# Crystalline-orbital Roothaan equations for a four-band model of MgO

## Problem

Rock-salt MgO has a face-centred cubic lattice with cubic constant $a$ and primitive vectors $\mathbf a_1=\frac a2(0,1,1)$, $\mathbf a_2=\frac a2(1,0,1)$, $\mathbf a_3=\frac a2(1,1,0)$. An O atom sits at each lattice vector $\mathbf R$ and a Mg atom at $\mathbf R+\boldsymbol\tau$, with $\boldsymbol\tau=\frac a2(1,0,0)$. Each cell carries six valence electrons and four real, normalised functions $\chi_{\mu\mathbf R}(\mathbf r)=\chi_\mu(\mathbf r-\mathbf R)$: Mg 3s and O 2p$_x$, 2p$_y$, 2p$_z$, in this order. Each p function has its positive lobe along the positive axis.

All functions and the electron interaction $v$ are periodic over a supercell of $N=n^3$ cells, with $n$ a multiple of 4. The allowed wave vectors are $\mathbf k=\sum_j m_j\mathbf b_j/n$, where $\mathbf a_i\cdot\mathbf b_j=2\pi\delta_{ij}$ and the integers $m_j$ are taken modulo $n$.

The closed-shell Fock operator is $\hat F=\hat h+\hat J-\frac12\hat K$, with

$$J(\mathbf r)=\int\rho(\mathbf r',\mathbf r')\,v(\mathbf r-\mathbf r')\,d^3r',\qquad K(\mathbf r,\mathbf r')=\rho(\mathbf r,\mathbf r')\,v(\mathbf r-\mathbf r').$$

The one-electron operator $\hat h$ is Hermitian, lattice-periodic and real (no magnetic field, no spin–orbit coupling), and $v$ is real and even. The density matrix $\rho(\mathbf r,\mathbf r')=2\sum_{\rm occ}\psi(\mathbf r)\psi^*(\mathbf r')$ is taken to be real and unchanged when both arguments are shifted by the same lattice vector.

The elements $F_{\mu\nu}(\mathbf R)=\langle\chi_{\mu\mathbf 0}|\hat F|\chi_{\nu\mathbf R}\rangle$ and $S_{\mu\nu}(\mathbf R)=\langle\chi_{\mu\mathbf 0}|\chi_{\nu\mathbf R}\rangle$ of the self-consistent solution are modelled as follows. Here $\hat{\mathbf d}$ is the unit vector from O to Mg, and elements between all other pairs are zero.

| Pair | Fock element | Overlap |
|---|---|---|
| O 2p$_i$ with itself | $E_p$ | 1 |
| Mg 3s with itself | $E_s$ | 1 |
| O 2p$_i$ with each of the 6 nearest Mg 3s | $t\,\hat d_i$ | $\sigma\,\hat d_i$ |
| Mg 3s with each of the 12 nearest Mg 3s | $t_s$ | 0 |

The assumed model parameters are $E_p=-10$ eV, $t=-3$ eV, $t_s=-0.4$ eV and $\sigma=0.1$. The level $E_s$ is to be chosen so that the s level at $\mathbf k=\mathbf 0$ (Γ) lies above the p level by the compiled band gap of MgO, $E_g=7.83$ eV (listed by Miglio, 2020). The gap is thus an input, and the calculated values belong to the model.

**(a)** Reduce the Hartree–Fock equations in this basis to one matrix equation for each $\mathbf k$, and relate $\mathbf k$ to $-\mathbf k$.

**(b)** Find the four bands in closed form.

**(c)** Determine $E_s$, locate the smallest gap and evaluate the bands on the lines from Γ to X and from Γ to L.

**(d)** Find the Mulliken weight of Mg 3s in the lowest orbital at L.

## Result

**(a)** In the basis of Bloch sums

$$\phi_{\mu\mathbf k}(\mathbf r)=N^{-1/2}\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}\chi_\mu(\mathbf r-\mathbf R)\tag{1}$$

the Fock and overlap matrices are block diagonal in $\mathbf k$, and

$$\mathbf F(\mathbf k)\mathbf C(\mathbf k)=\mathbf S(\mathbf k)\mathbf C(\mathbf k)\boldsymbol\varepsilon(\mathbf k),\qquad F_{\mu\nu}(\mathbf k)=\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}F_{\mu\nu}(\mathbf R),\tag{2}$$

with the same sum for $\mathbf S(\mathbf k)$ and with $\boldsymbol\varepsilon$ diagonal. Both matrices are Hermitian, $\mathbf F(-\mathbf k)=\mathbf F(\mathbf k)^*$, and the ordered eigenvalues obey $\varepsilon_j(-\mathbf k)=\varepsilon_j(\mathbf k)$.

**(b)** Two bands are flat at $E_p$. With $\mathbf q=\mathbf ka/2$, the other two are

$$\varepsilon_\pm=\frac{B\pm\sqrt{B^2-4DQ}}{2D},\tag{3}$$

where

$$D=1-G\sigma^2,\qquad B=A+E_p-2Gt\sigma,\qquad Q=AE_p-Gt^2,$$

$$A=E_s+t_s\gamma,\qquad G=4(\sin^2q_x+\sin^2q_y+\sin^2q_z),$$

$$\gamma=4(\cos q_x\cos q_y+\cos q_y\cos q_z+\cos q_z\cos q_x).$$

**(c)** $E_s=2.63$ eV. The smallest gap is $E_g$ and is attained at Γ.

| Point | $\mathbf q$ | $\gamma$ | $G$ | $\varepsilon_-$ (eV) | $\varepsilon_+$ (eV) |
|---|---|---|---|---|---|
| Γ | $(0,0,0)$ | 12 | 0 | -10.00 | -2.17 |
| Δ | $(\pi/2,0,0)$ | 4 | 4 | -11.16 | 4.32 |
| X | $(\pi,0,0)$ | −4 | 0 | -10.00 | 4.23 |
| Λ | $(\pi/4,\pi/4,\pi/4)$ | 6 | 6 | -11.69 | 5.12 |
| L | $(\pi/2,\pi/2,\pi/2)$ | 0 | 12 | -12.45 | 12.26 |

**(d)** The Mg 3s weight is $w_s=0.210$.

## Solution

### (a) Block diagonalisation and symmetries

The translational invariance of $\rho$ makes $\hat J$ and $\hat K$ commute with lattice translations, as $\hat h$ does. Hence $\langle\chi_{\mu\mathbf R_1}|\hat F|\chi_{\nu\mathbf R_2}\rangle=F_{\mu\nu}(\mathbf R_2-\mathbf R_1)$. Inserting (1) and setting $\mathbf R=\mathbf R_2-\mathbf R_1$ gives

$$\langle\phi_{\mu\mathbf k}|\hat F|\phi_{\nu\mathbf k'}\rangle=\frac1N\sum_{\mathbf R_1}e^{i(\mathbf k'-\mathbf k)\cdot\mathbf R_1}\sum_{\mathbf R}e^{i\mathbf k'\cdot\mathbf R}F_{\mu\nu}(\mathbf R)=\delta_{\mathbf k\mathbf k'}F_{\mu\nu}(\mathbf k).$$

The sum over $\mathbf R_1$ is a product of three geometric sums of $n$th roots of unity, equal to $N$ for $\mathbf k=\mathbf k'$ and to zero otherwise. Replacing $\hat F$ by the identity gives the same result for the overlap.

Expand an orbital as $\psi_{j\mathbf k}=\sum_\nu C_{\nu j}(\mathbf k)\phi_{\nu\mathbf k}$ and require $(\hat F-\varepsilon_j)\psi_{j\mathbf k}$ to be orthogonal to every Bloch sum. This is (2): one problem of order $4N$ has become $N$ problems of order 4.

Since $\hat F$ is Hermitian, $F_{\nu\mu}(\mathbf R)^*=F_{\mu\nu}(-\mathbf R)$, so

$$F_{\nu\mu}(\mathbf k)^*=\sum_{\mathbf R}e^{-i\mathbf k\cdot\mathbf R}F_{\mu\nu}(-\mathbf R)=F_{\mu\nu}(\mathbf k).$$

Real $\hat h$, $v$ and $\rho$ make $\hat F$ real. With real basis functions every $F_{\mu\nu}(\mathbf R)$ is then real, and conjugating the lattice sum gives $\mathbf F(\mathbf k)^*=\mathbf F(-\mathbf k)$. Both arguments hold for $\mathbf S$ too. For positive definite $\mathbf S(\mathbf k)$, verified in (b), the eigenvalues are real, and the conjugate of (2) reads

$$\mathbf F(-\mathbf k)\mathbf C(\mathbf k)^*=\mathbf S(-\mathbf k)\mathbf C(\mathbf k)^*\boldsymbol\varepsilon(\mathbf k).$$

The spectra at $\mathbf k$ and $-\mathbf k$ therefore coincide.

### (b) Lattice sums and bands

The function 2p$_i$ at the origin couples to the Mg atoms at $\mathbf R+\boldsymbol\tau=\pm\frac a2\mathbf e_i$, where $\mathbf e_i$ is the Cartesian unit vector and $\hat d_i=\pm1$. Their signed phase factors add to

$$g_i=e^{-iq_x}\left(e^{iq_i}-e^{-iq_i}\right)=2i\,e^{-iq_x}\sin q_i,\qquad \mathbf g^\dagger\mathbf g=G.$$

The twelve Mg neighbours of a Mg atom lie at $\frac a2(\pm1,\pm1,0)$ and its cyclic permutations, and their phase factors add to $\gamma$. Thus

$$\mathbf F(\mathbf k)=\begin{pmatrix}A&t\,\mathbf g^\dagger\\ t\,\mathbf g&E_p\mathbf 1_3\end{pmatrix},\qquad \mathbf S(\mathbf k)=\begin{pmatrix}1&\sigma\mathbf g^\dagger\\ \sigma\mathbf g&\mathbf 1_3\end{pmatrix}.$$

The eigenvalues of $\mathbf S$ are $1,1,1\pm\sigma\sqrt G$. As $G\le12$, none is below $1-\sigma\sqrt{12}=0.654$, so $\mathbf S$ is positive definite at every $\mathbf k$.

For $G>0$, the two p combinations orthogonal to $\mathbf g$ decouple in both matrices and have energy $E_p$. The combination along $\mathbf g/\sqrt G$, with coefficient $c_p$, mixes with the s function:

$$\begin{pmatrix}A-\varepsilon&\sqrt G\,(t-\varepsilon\sigma)\\ \sqrt G\,(t-\varepsilon\sigma)&E_p-\varepsilon\end{pmatrix}\begin{pmatrix}c_s\\c_p\end{pmatrix}=0.\tag{4}$$

Its determinant is

$$P(\varepsilon)=(A-\varepsilon)(E_p-\varepsilon)-G(t-\varepsilon\sigma)^2=D\varepsilon^2-B\varepsilon+Q,$$

whose roots are (3). For $G=0$ the matrices are already diagonal, and the roots $A$ and $E_p$ again agree with (3).

### (c) Gap and band energies

At Γ, $G=0$ and $\gamma=12$, so $E_g=E_s+12t_s-E_p$ and

$$E_s=(−10\ \mathrm{eV})+7.83\ \mathrm{eV}-12\,(−0.4\ \mathrm{eV})=2.63\ \mathrm{eV}.$$

Because $D>0$, $P(E_p)\le0$ and $P(A)\le0$, both $E_p$ and $A$ lie between the roots. Also $A\ge E_s+12t_s$, since $t_s<0$ and $\gamma\le12$. Consequently

$$\varepsilon_-\le E_p<E_p+E_g\le A\le\varepsilon_+.$$

The six electrons per cell fill $\varepsilon_-$ and the two flat bands. The empty band lies at least $E_g$ higher, with equality at Γ.

This filling reproduces the symmetries assumed for $\rho$. In each product $\psi_{j\mathbf k}(\mathbf r)\psi_{j\mathbf k}^*(\mathbf r')$ the Bloch phases of a common translation cancel. Conjugation maps the occupied space at $\mathbf k$ onto that at $-\mathbf k$, so the sum over $\mathbf k$ is real.

At L, $A=E_s$ and $G=12$, which gives $D=0.88$, $B=-0.17$ eV and $Q=-134.3$ eV². Then

$$\varepsilon_\pm=\frac{-0.17\ \mathrm{eV}\pm21.74\ \mathrm{eV}}{1.76},$$

that is, $\varepsilon_-=-12.45$ eV and $\varepsilon_+=12.26$ eV. The other rows of the table follow from (3) with their values of $\gamma$ and $G$.

The band energies $\varepsilon_\pm$ of (3) are plotted along the lines from Γ to X and from Γ to L for the assumed parameters and $E_s=2.63$ eV, with the points Δ and Λ halfway along. The empty band $\varepsilon_+$ is lowest at Γ, where it lies $E_g=7.83$ eV above the two flat bands at $E_p$. Mixing with the s function pushes $\varepsilon_-$ down to -12.45 eV at L, whereas on the way to X this band dips and returns to $E_p$, because $G$ vanishes again there.

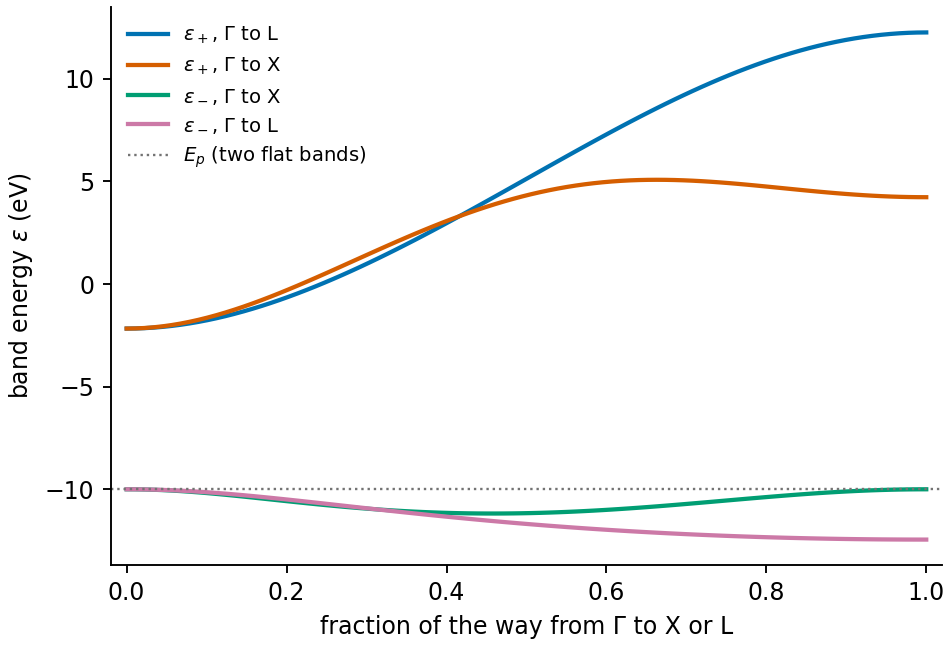

### (d) Composition of the lowest orbital at L

For a column $\mathbf c$ of $\mathbf C$, the Mulliken weight of the s function is defined as $w_s=\mathrm{Re}[c_s^*(\mathbf S\mathbf c)_s]/(\mathbf c^\dagger\mathbf S\mathbf c)$. The first row of (4) gives

$$x=\frac{c_s}{c_p}=\frac{\sqrt G\,(\varepsilon_-\sigma-t)}{A-\varepsilon_-}=\frac{6.08\ \mathrm{eV}}{15.08\ \mathrm{eV}}=0.403.$$

The overlap between the two mixing functions is $\sigma\sqrt G=0.346$, and therefore

$$w_s=\frac{x^2+x\sigma\sqrt G}{1+x^2+2x\sigma\sqrt G}=0.210.$$

The remaining weight, $1-w_s=0.790$, belongs to O 2p.